APPENDIX. THE JACOBIAN OF BOND-ANGLE-TORSION COORDINATES AND ITS USE IN MONTE CARLO

Premises and conventions. Atoms 1 to N form an unbranched chain with no constraints and obey classical statistics at temperature T; k is the Boltzmann constant. The kinetic energy in Cartesian momenta does not depend on the positions, so the momentum integral is a constant factor and the configurations have the weight exp(−U/kT) d³r₁ … d³r_N. Here U is the full potential energy.

The internal coordinates are:
• bᵢ > 0, the distance between atoms i−1 and i, for i = 2 … N;
• θᵢ, the bond angle at atom i−1 between atoms i−2 and i, with 0 < θᵢ < π, for i = 3 … N;
• φᵢ, the torsion of atoms i−3, i−2, i−1, i, with period 2π, for i = 4 … N.

Configurations with three successive atoms on a line have zero volume and are left out. Angles are in radians unless a degree sign is shown.

PROBLEM 1. Placing one atom

Atoms A, B and C are fixed and not collinear. Atom D is placed by its distance b from C, the bond angle θ = BCD and the torsion φ = ABCD. Find the volume element d³r_D.

Solution. Let e₃ be the unit vector from C to B. Let e₁ be the unit vector along the part of r_A − r_B that is perpendicular to e₃, and let e₂ = e₃ × e₁. With φ measured from e₁ towards e₂,

r_D = r_C + b (sin θ cos φ e₁ + sin θ sin φ e₂ + cos θ e₃).

The three derivatives of r_D are

∂/∂b: sin θ cos φ e₁ + sin θ sin φ e₂ + cos θ e₃, of length 1;
∂/∂θ: b (cos θ cos φ e₁ + cos θ sin φ e₂ − sin θ e₃), of length b;
∂/∂φ: b sin θ (−sin φ e₁ + cos φ e₂), of length b sin θ.

They are mutually perpendicular, so the volume they span is the product of their lengths:

d³r_D = b² sin θ db dθ dφ.

The torsion does not appear in the factor. Measuring φ in the opposite sense changes the sign of the determinant and leaves its absolute value as it is.

PROBLEM 2. The first three atoms

Atoms 1, 2 and 3 have no earlier atoms to define a torsion. Write their volume element in terms of a position, an orientation and the internal coordinates b₂, b₃ and θ₃.

Solution. Give the direction from atom 1 to atom 2 by a polar angle α and an azimuth β in the laboratory frame. Then

d³r₂ = b₂² sin α db₂ dα dβ.

With atoms 1 and 2 fixed, choose a reference direction perpendicular to their bond and let γ be the azimuth of atom 3 about the bond, measured from that direction. The derivation of Problem 1 holds with γ in place of φ:

d³r₃ = b₃² sin θ₃ db₃ dθ₃ dγ.

Define dΩ = sin α dα dβ dγ. Its integral over all orientations is 2 · 2π · 2π = 8π². Therefore

d³r₁ d³r₂ d³r₃ = d³r₁ dΩ b₂² b₃² sin θ₃ db₂ db₃ dθ₃.

PROBLEM 3. A check by a Gaussian integral

Fix atom 1 at the origin and measure lengths in an arbitrary unit. Evaluate the integral of exp(−|r₂|² − |r₃|²) over r₂ and r₃, first in Cartesian coordinates and then with the element of Problem 2.

Solution. In Cartesian coordinates the integral is a product of six factors √π, which is π³.

For the second route, |r₂|² = b₂², and the law of cosines gives |r₃|² = b₂² + b₃² − 2b₂b₃ cos θ₃. The orientation contributes 8π². The angular integral is

∫ sin θ₃ exp(2b₂b₃ cos θ₃) dθ₃ = sinh(2b₂b₃)/(b₂b₃), for θ₃ from 0 to π.

What remains is

8π² ∫∫ b₂b₃ sinh(2b₂b₃) exp(−2b₂² − b₃²) db₂ db₃.

The integral over b₃ from 0 to ∞ is

∫ b₃ sinh(2b₂b₃) exp(−b₃²) db₃ = (√π/2) b₂ exp(b₂²).

The last integral is (√π/2) ∫ b₂² exp(−b₂²) db₂ = (√π/2)(√π/4) = π/8. The result is 8π² · π/8 = π³, in agreement with the Cartesian value.

PROBLEM 4. The whole chain

Extend the element to N ≥ 3 atoms, and replace the position of atom 1 by the centre of mass R.

Solution. For each i ≥ 4, atoms i−3, i−2 and i−1 are already placed. Problem 1 gives d³rᵢ = bᵢ² sin θᵢ dbᵢ dθᵢ dφᵢ with these atoms held fixed. Since each atom depends on its own coordinates and on earlier atoms, the full Jacobian matrix is block triangular, and its determinant is the product of the blocks.

The centre of mass is R = r₁ + s, where s depends on the orientation and the internal coordinates but not on r₁. At fixed values of those, d³r₁ = d³R. Hence

d³r₁ … d³r_N = d³R dΩ ∏ bᵢ² dbᵢ ∏ sin θᵢ dθᵢ ∏ dφᵢ,

with the products running over i = 2 … N, i = 3 … N and i = 4 … N. The number of coordinates is 3 + 3 + (N−1) + (N−2) + (N−3) = 3N, as required.

PROBLEM 5. The acceptance rule

A trial move changes one bond length b and one bond angle θ to b′ and θ′, with R, the orientation angles and all other internal coordinates held fixed. The proposal density with respect to db dθ is symmetric: the move and its reverse are proposed with equal density. Find a Metropolis acceptance probability that leaves the Boltzmann distribution stationary. Treat torsion moves as well.

Solution. By Problem 4, the density to be sampled in these coordinates is proportional to

w(b, θ) = b² sin θ exp(−U/kT).

Accept with probability min(1, w′/w). The flow from the old to the new state is then proportional to w min(1, w′/w) = min(w, w′). This is unchanged when the two states are exchanged, so detailed balance holds. Written out,

acc = min[1, (b′² sin θ′)/(b² sin θ) · exp(−ΔU/kT)], with ΔU = U′ − U.

Trials with b′ ≤ 0 or with θ′ outside 0 to π are rejected, and the old state is counted again. If several bonds and angles change at once, the factor is the product of their ratios.

A symmetric torsion move leaves every bᵢ and θᵢ as it was. Its Jacobian ratio is 1, and acc = min[1, exp(−ΔU/kT)].

The factor belongs to the variable in which the proposal is symmetric. Since sin θ dθ = −d(cos θ), a move that is symmetric in cos θ carries no sin θ ratio.

PROBLEM 6. Averages for harmonic terms

A bond angle has the energy ½k_θ(θ − θ₀)², and a bond has the energy ½k_b(b − b₀)². Find the mean angle, the mean bend energy and the mean bond length. Extend the integration ranges to the whole real line.

Solution. Put x = θ − θ₀ and s² = kT/k_θ. Let ⟨…⟩₀ be the average over a Gaussian in x with mean 0 and variance s². From ⟨cos tx⟩₀ = exp(−s²t²/2), differentiation with respect to t gives, at t = 1,

⟨x sin x⟩₀ = s² exp(−s²/2),
⟨x² cos x⟩₀ = s²(1 − s²) exp(−s²/2).

The Jacobian supplies the weight sin θ = sin θ₀ cos x + cos θ₀ sin x. Averages of odd functions vanish, and the normalisation is sin θ₀ exp(−s²/2). Thus

⟨θ⟩ − θ₀ = s² cot θ₀,
⟨½k_θ(θ − θ₀)²⟩ = ½kT (1 − s²).

For the bond, put σ² = kT/k_b. The Gaussian moments are ⟨b²⟩₀ = b₀² + σ² and ⟨b³⟩₀ = b₀³ + 3b₀σ². With the weight b²,

⟨b⟩ − b₀ = ⟨b³⟩₀/⟨b²⟩₀ − b₀ = 2b₀σ²/(b₀² + σ²).

PROBLEM 7. Flexible water with a harmonic bend

Consider an isolated model water molecule in a process gas at 1000 K, treated classically. Its energy is

U = ½k_b(b₂ − b₀)² + ½k_b(b₃ − b₀)² + ½k_θ(θ − θ₀)².

The assumed parameters are b₀ = 1 Å, k_b = 40 eV/Å², θ₀ = 105° and k_θ = 4 eV/rad². Give the sampling density, evaluate one trial move, and find the averages that a correct simulation must reproduce.

Solution. Take the chain in the order H, O, H. It has two bonds, one angle and no torsion. From Problem 2, the internal density is

p(b₂, b₃, θ) ∝ b₂² b₃² sin θ exp(−U/kT).

It is a product of one function of each coordinate, so the averages of Problem 6 apply to each coordinate separately.

Trial move. Start from b₃ = b₀ and θ = θ₀, and propose b₃′ = 1.05 Å and θ′ = 95° with b₂ unchanged. Then:

• energy change: ΔU = 0.111 eV;
• Boltzmann factor: exp(−ΔU/kT) = 0.276;
• Jacobian ratio: (b₃′² sin θ′)/(b₃² sin θ) = 1.14;
• acceptance probability: 0.314.

Omitting the Jacobian ratio would accept this move with probability 0.276, which is too low.

Averages. The formulas of Problem 6 give:

• s² = 0.0215 and ⟨θ⟩ − θ₀ = −0.331°;
• mean bend energy 42.16 meV, against ½kT = 43.09 meV;
• ⟨b⟩ − b₀ = 0.00430 Å for each bond.

Numerical integration over the physical range 0 < θ < π gives an angle shift of −0.331° and a bend energy of 42.16 meV. Integration over 0 < b < 2b₀ gives a bond shift of 0.00430 Å. These values confirm the formulas for the parameters used.

The mean angle shift ⟨θ⟩ − θ₀ is plotted against θ₀, from the formula of Problem 6 and from numerical integration over the physical range, with T = 1000 K and k_θ = 4 eV/rad² held fixed. The two curves agree at the angle of the model water molecule, but as θ₀ approaches the linear geometry the formula, which extends the range to the whole real line, gives too large a downward shift.

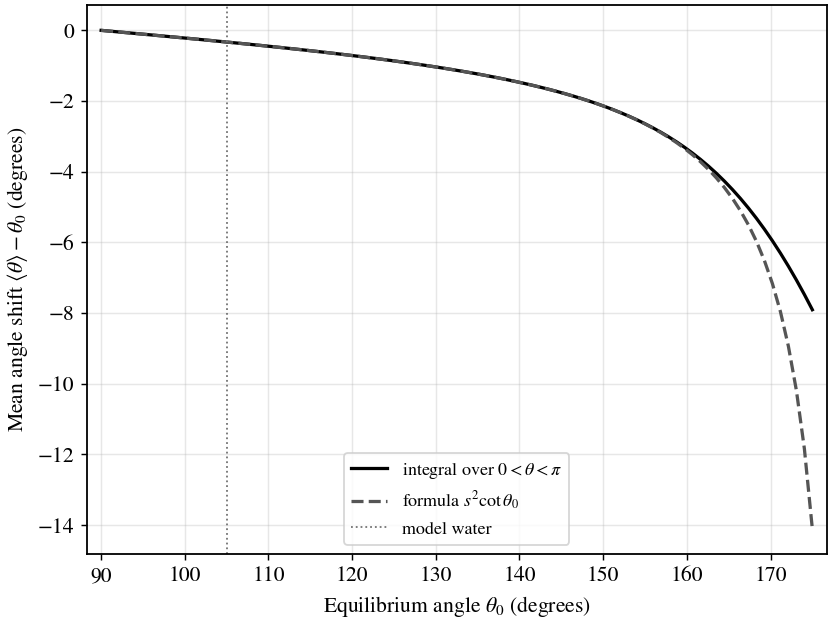

If both Jacobian factors are left out of the acceptance rule, the sampled density is exp(−U/kT) with respect to db₂ db₃ dθ. On the extended ranges its means are b₀ and θ₀, by symmetry, and both shifts are lost. The correct rule gives longer mean bonds, because b² grows with b, and a smaller mean angle, because cot θ₀ is negative for θ₀ > 90°.